Dear colleague,

The mobile charge along a long transistor channel follows from three ingredients: a linear relation between charge and surface potential, a drift-diffusion current of Boltzmann electrons with constant mobility, and the constancy of that current along the channel. In the normalised charge $q$ defined below, with $q_s$ at the source and $q_d$ at the drain, the profile is

$$q(x)=-\frac12+\sqrt{\left(q_s+\frac12\right)^2-\frac{x}{L}\left(q_s^2+q_s-q_d^2-q_d\right)}.$$

I derive it here for an n-channel device, take its two limits with bounds on the deviation, and evaluate it for a silicon amplifier transistor with $q_s=1$.

## Premises and sign conventions

The coordinate $x$ runs along the channel from the source, $x=0$, to the drain, $x=L$. The width is $W$. The elementary charge is $e>0$, and $U_T=k_BT/e$ is the thermal voltage. The inversion charge per area $Q_i$ is negative, because the carriers are electrons. The drain current $I_D$ is positive when conventional current enters the drain, so that electrons travel towards $+x$.

The premises are these.

1. The body is uniformly doped p-type with acceptor density $N$ and permittivity $\varepsilon$. The gate insulator has capacitance per area $C_{ox}$. The field varies so slowly along $x$ that Gauss's law can be applied vertically at each $x$ (gradual channel).
2. The inversion layer is a sheet of zero thickness. Below it lies a depletion layer with charge density $-eN$ and a sharp edge.
3. The electrons obey Boltzmann statistics at uniform temperature: $Q_i=-A\,e^{(\psi_s-V)/U_T}$. Here $\psi_s$ is the surface potential relative to the neutral body, $V$ is the electron quasi-Fermi potential expressed as a channel voltage, and $A>0$ has the same value at every $x$.
4. The mobility $\mu$ is constant. The state is steady, with no recombination, generation or gate current.
5. At the ends, $V(0)=V_S$ and $V(L)=V_D$, with $V_{DS}=V_D-V_S>0$.

## From the gate voltage to a linear charge law

Let $z$ be the depth and $w$ the depletion width. Poisson's equation in the depletion layer is $d^2\psi/dz^2=eN/\varepsilon$. The potential and its slope vanish at $z=w$, so two integrations give $\psi_s=eNw^2/(2\varepsilon)$. The depletion charge per area is therefore

$$Q_b=-eNw=-\sqrt{2e\varepsilon N\psi_s}=-\gamma C_{ox}\sqrt{\psi_s},\qquad \gamma=\frac{\sqrt{2e\varepsilon N}}{C_{ox}}.$$

The gate-to-body voltage $V_{GB}$, less the flat-band voltage $V_{FB}$, divides between semiconductor and insulator. Gauss's law gives the insulator part as $-(Q_i+Q_b)/C_{ox}$. Hence

$$-\frac{Q_i}{C_{ox}}=V_{GB}-V_{FB}-\psi_s-\gamma\sqrt{\psi_s}.\tag{1}$$

Let $\psi_p$ be the surface potential at which the right side vanishes. It is fixed by the gate voltage and has one value for the whole channel. Subtracting the vanishing expression at $\psi_p$ from (1) gives

$$-\frac{Q_i}{C_{ox}}=(\psi_p-\psi_s)+\gamma\left(\sqrt{\psi_p}-\sqrt{\psi_s}\right)
=(\psi_p-\psi_s)\left[1+\frac{\gamma}{\sqrt{\psi_p}+\sqrt{\psi_s}}\right].\tag{2}$$

The second form uses $\psi_p-\psi_s=(\sqrt{\psi_p}-\sqrt{\psi_s})(\sqrt{\psi_p}+\sqrt{\psi_s})$.

The linearisation replaces $\sqrt{\psi_s}$ in the bracket by $\sqrt{\psi_p}$:

$$Q_i=-nC_{ox}(\psi_p-\psi_s),\qquad n=1+\frac{\gamma}{2\sqrt{\psi_p}}=1+\frac{1}{C_{ox}}\sqrt{\frac{e\varepsilon N}{2\psi_p}}.\tag{3}$$

This is the sixth premise. Since $\psi_s\le\psi_p$ wherever electrons are present, the bracket in (2) is at least $n$, and it approaches $n$ as $\psi_s$ approaches $\psi_p$. The relative change made by the linearisation is thus largest where $\psi_s$ is lowest. I evaluate it for the example below.

## The current in terms of charge

The gradient of the quasi-Fermi potential drives the current:

$$I_D=\mu W(-Q_i)\frac{dV}{dx}.\tag{4}$$

Taking the logarithmic differential of premise 3 gives $dQ_i/Q_i=(d\psi_s-dV)/U_T$, or

$$dV=d\psi_s-U_T\frac{dQ_i}{Q_i}.\tag{5}$$

Inserting this in (4) separates drift from diffusion:

$$I_D=\mu W\left(-Q_i\frac{d\psi_s}{dx}+U_T\frac{dQ_i}{dx}\right).\tag{6}$$

Now define the positive, dimensionless charge

$$q=\frac{-Q_i}{2nC_{ox}U_T}.\tag{7}$$

The factor 2 is part of the convention. With (3) it gives $\psi_s=\psi_p-2U_Tq$, so $d\psi_s=-2U_T\,dq$, while $dQ_i=-2nC_{ox}U_T\,dq$. The two terms of (6) become

$$-Q_i\frac{d\psi_s}{dx}=-2nC_{ox}U_T^2\,(2q)\frac{dq}{dx},\qquad
U_T\frac{dQ_i}{dx}=-2nC_{ox}U_T^2\,\frac{dq}{dx}.$$

Let $\xi=x/L$, and collect the dimensional factors in a specific current:

$$I_{spec}=2n\mu C_{ox}U_T^2\frac{W}{L},\qquad i=\frac{I_D}{I_{spec}}.$$

Equation (6) then reads

$$i=-(2q+1)\frac{dq}{d\xi}.\tag{8}$$

The term $2q$ comes from drift and the term 1 from diffusion. The drift share of the current at any point is therefore $2q/(2q+1)$, and the two mechanisms contribute equally where $q=1/2$.

## Integrating with continuity

In steady state, without sources or sinks of electrons, $I_D$ does not depend on $x$. So $i$ is a constant, and (8) can be integrated from the source to a point $\xi$:

$$i\,\xi=\int_{q(\xi)}^{q_s}(2q'+1)\,dq'=q_s^2+q_s-q^2-q.\tag{9}$$

At $\xi=1$ the charge is $q_d$, which fixes the constant:

$$i=q_s^2+q_s-q_d^2-q_d.\tag{10}$$

Completing the square in (9), $q^2+q=(q+\tfrac12)^2-\tfrac14$, gives

$$\left(q+\frac12\right)^2=\left(q_s+\frac12\right)^2-i\,\xi.\tag{11}$$

Since $q\ge0$, the quantity $q+\tfrac12$ is positive and the positive root applies. With (10) this is the stated result:

$$q(\xi)=-\frac12+\sqrt{\left(q_s+\frac12\right)^2-\xi\left(q_s^2+q_s-q_d^2-q_d\right)}.\tag{12}$$

The right side of (11) can be regrouped, because $i=(q_s+\tfrac12)^2-(q_d+\tfrac12)^2$:

$$\left(q+\frac12\right)^2=(1-\xi)\left(q_s+\frac12\right)^2+\xi\left(q_d+\frac12\right)^2.\tag{13}$$

So the square of $q+\tfrac12$ runs linearly from source to drain. Three consequences follow.

- Both weights are non-negative for $0\le\xi\le1$, so the root is real and $q$ stays between its end values.
- Setting $\xi=0$ returns $q_s$, and $\xi=1$ returns $q_d$.
- Exchanging $q_s$ with $q_d$ and $\xi$ with $1-\xi$ leaves the profile unchanged, as the symmetry of the channel requires.

## Tying the drain charge to the drain voltage

You set voltages, so $q_d$ has to be expressed through $V_{DS}$. Equation (5), with $d\psi_s=-2U_T\,dq$ and $dQ_i/Q_i=dq/q$, becomes

$$dV=-U_T\left(2+\frac1q\right)dq.$$

Integration from the source to a point with charge $q$ gives

$$V-V_S=U_T\left[2(q_s-q)+\ln\frac{q_s}{q}\right].\tag{14}$$

The right side rises as $q$ falls. A positive $V_{DS}$ therefore means $q_d<q_s$, and by (10) a positive current. As $V_{DS}\to\infty$ at fixed $q_s$, $q_d\to0$. This is the ideal saturation limit, in which $i=q_s^2+q_s$.

At the drain, (14) can be solved in closed form. Rearranged, it says $2q_d+\ln(2q_d)=2q_s+\ln(2q_s)-V_{DS}/U_T$. Exponentiating gives

$$2q_d\,e^{2q_d}=2q_s\,e^{2q_s-V_{DS}/U_T},\qquad
q_d=\frac12\,W_0\!\left(2q_s\,e^{2q_s-V_{DS}/U_T}\right),\tag{15}$$

where $W_0$ is the principal Lambert function, defined for $y\ge0$ by $W_0(y)\,e^{W_0(y)}=y$.

## Strong inversion in saturation: a square root

Take $q_d=0$ and $q_s\gg1$. Equation (13) reads

$$q+\frac12=\sqrt{a^2+b^2},\qquad a=\left(q_s+\frac12\right)\sqrt{1-\xi},\qquad b=\frac12\sqrt{\xi}.$$

For non-negative $a$ and $b$, $a\le\sqrt{a^2+b^2}\le a+b$. Subtracting $\tfrac12+q_s\sqrt{1-\xi}$ from each member gives

$$-\frac12\left(1-\sqrt{1-\xi}\right)\le q-q_s\sqrt{1-\xi}\le\frac12\left(\sqrt{1-\xi}+\sqrt{\xi}-1\right).$$

The left bound is no lower than $-\tfrac12$. By the Cauchy–Schwarz inequality $\sqrt{1-\xi}+\sqrt\xi\le\sqrt2$, so the right bound is below $\tfrac12$. Hence

$$\left|\,q(\xi)-q_s\sqrt{1-\xi}\,\right|\le\frac12\tag{16}$$

at every point of the channel. Dividing by $q_s$ and letting $q_s\to\infty$ gives

$$\frac{q(\xi)}{q_s}\to\sqrt{1-\frac{x}{L}}.$$

The bound on the relative departure, measured against the source charge, is $1/(2q_s)$.

## Weak inversion: a straight line

Let $\ell=(1-\xi)q_s+\xi q_d$ be the straight line between the end values. Equation (9), with (10), is equivalent to $q+q^2=(1-\xi)(q_s+q_s^2)+\xi(q_d+q_d^2)$. Subtracting $\ell+\ell^2$ from both sides removes the linear terms on the right:

$$(q-\ell)(1+q+\ell)=(1-\xi)q_s^2+\xi q_d^2-\ell^2=\xi(1-\xi)(q_s-q_d)^2.$$

Therefore

$$q-\ell=\frac{\xi(1-\xi)(q_s-q_d)^2}{1+q+\ell}.\tag{17}$$

The profile never lies below the line. Because $\xi(1-\xi)\le\tfrac14$ and the denominator is at least 1, the excess is at most $(q_s-q_d)^2/4$. Relative to the total fall $q_s-q_d$, it is at most $(q_s-q_d)/4$. This vanishes when $q_s$ and $q_d$ both tend to zero, and then

$$q(x)\to q_s-(q_s-q_d)\frac{x}{L}.$$

In this limit the drift share $2q/(2q+1)$ vanishes too. The straight line is a pure diffusion profile.

The profile bulges further above the straight line as $q_s$ grows, and approaches the square root. The curves show $q/q_s$ along the channel for three source charges, with $q_d=0$ held fixed, together with the two limiting laws.

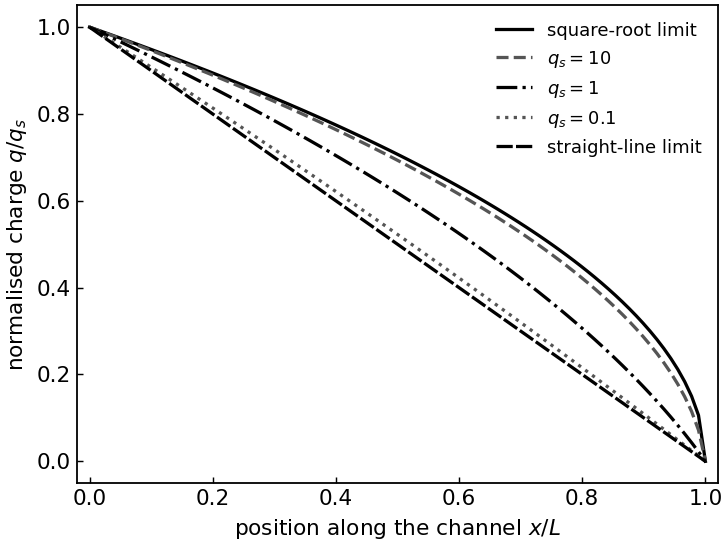

## The stored charge

The average of $q$ over the channel measures the number of electrons stored there. Equation (8) gives $d\xi=-(2q+1)\,dq/i$, so the average can be taken over charge instead of position:

$$\bar q=\int_0^1q\,d\xi=\frac1i\int_{q_d}^{q_s}q(2q+1)\,dq
=\frac{\tfrac23\left(q_s^3-q_d^3\right)+\tfrac12\left(q_s^2-q_d^2\right)}{q_s^2+q_s-q_d^2-q_d}.\tag{18}$$

The electron number is $N_e=2nC_{ox}U_T\,\bar q\,WL/e$.

## A silicon amplifier in moderate inversion

I call the channel moderately inverted when $q_s$ is of order one, between the two limits above. Let the gate bias give $q_s=$ 1 at 300 K, with $V_{DS}=$ 0.3 V, $L=$ 2000 nm and $W=$ 20000 nm.

For silicon I use the static dielectric constant 11.7 at 300 K (compiled value, Ioffe Institute). The remaining parameters are assumed and define a model device:

- acceptor density 10¹⁷ cm$^{-3}$;
- gate insulator of relative permittivity 4 and thickness 7 nm, whose ratio gives $C_{ox}$ after multiplication by $\varepsilon_0$;
- surface potential $\psi_p=$ 0.95 V;
- electron mobility 400 cm$^2$/(V s).

The thermal voltage is 0.0259 V, and (3) gives $n=$ 1.18. At the source, $\psi_s$ lies $2U_Tq_s=$ 0.0517 V below $\psi_p$. There the bracket in (2) exceeds $n$ by 0.22 %. This is the largest relative change that the linearisation makes to the charge at a given surface potential within this channel.

Equation (15) gives $q_d=$ 6.74 × 10⁻⁵, which is below one thousandth of $q_s$. The normalised current is $i=$ 2.00. With $I_{spec}=$ 3.20 × 10⁻⁶ A, the drain current is 6.41 × 10⁻⁶ A.

Equation (12) supplies the profile, (7) the electron density per area $-Q_i/e$, and (14) the channel voltage:

| $x/L$ | $q$ | $-Q_i/e$ (cm$^{-2}$) | $V-V_S$ (V) | drift share |
|---|---|---|---|---|
| 0 | 1 | 1.93 × 10¹¹ | 0 | 0.667 |
| 1/4 | 0.823 | 1.59 × 10¹¹ | 0.0142 | 0.622 |
| 1/2 | 0.618 | 1.20 × 10¹¹ | 0.0322 | 0.553 |
| 3/4 | 0.366 | 7.08 × 10¹⁰ | 0.0588 | 0.423 |
| 1 | 6.74 × 10⁻⁵ | 1.30 × 10⁷ | 0.300 | 1.35 × 10⁻⁴ |

The columns for $q$, voltage and drift share follow from $q_s$, $T$ and $V_{DS}$ within the stated premises. The densities and the current rest also on the assumed parameters and belong to the model device.

At mid-channel the square-root law would give $q=$ 0.707, and the straight line 0.500. The profile value, 0.618, lies between them. Less than one fifth of $V_{DS}$ has been dropped by that point.

Setting $q=1/2$ in (9) locates the point where drift and diffusion carry equal currents:

$$\frac{x}{L}=\frac{q_s^2+q_s-\tfrac34}{i}.$$

Here this is $x/L=$ 0.625. Drift carries the larger part on the source side of that point, and diffusion on the drain side. The mean normalised charge from (18) is $\bar q=$ 0.583, which corresponds to 4.51 × 10⁴ electrons in the channel.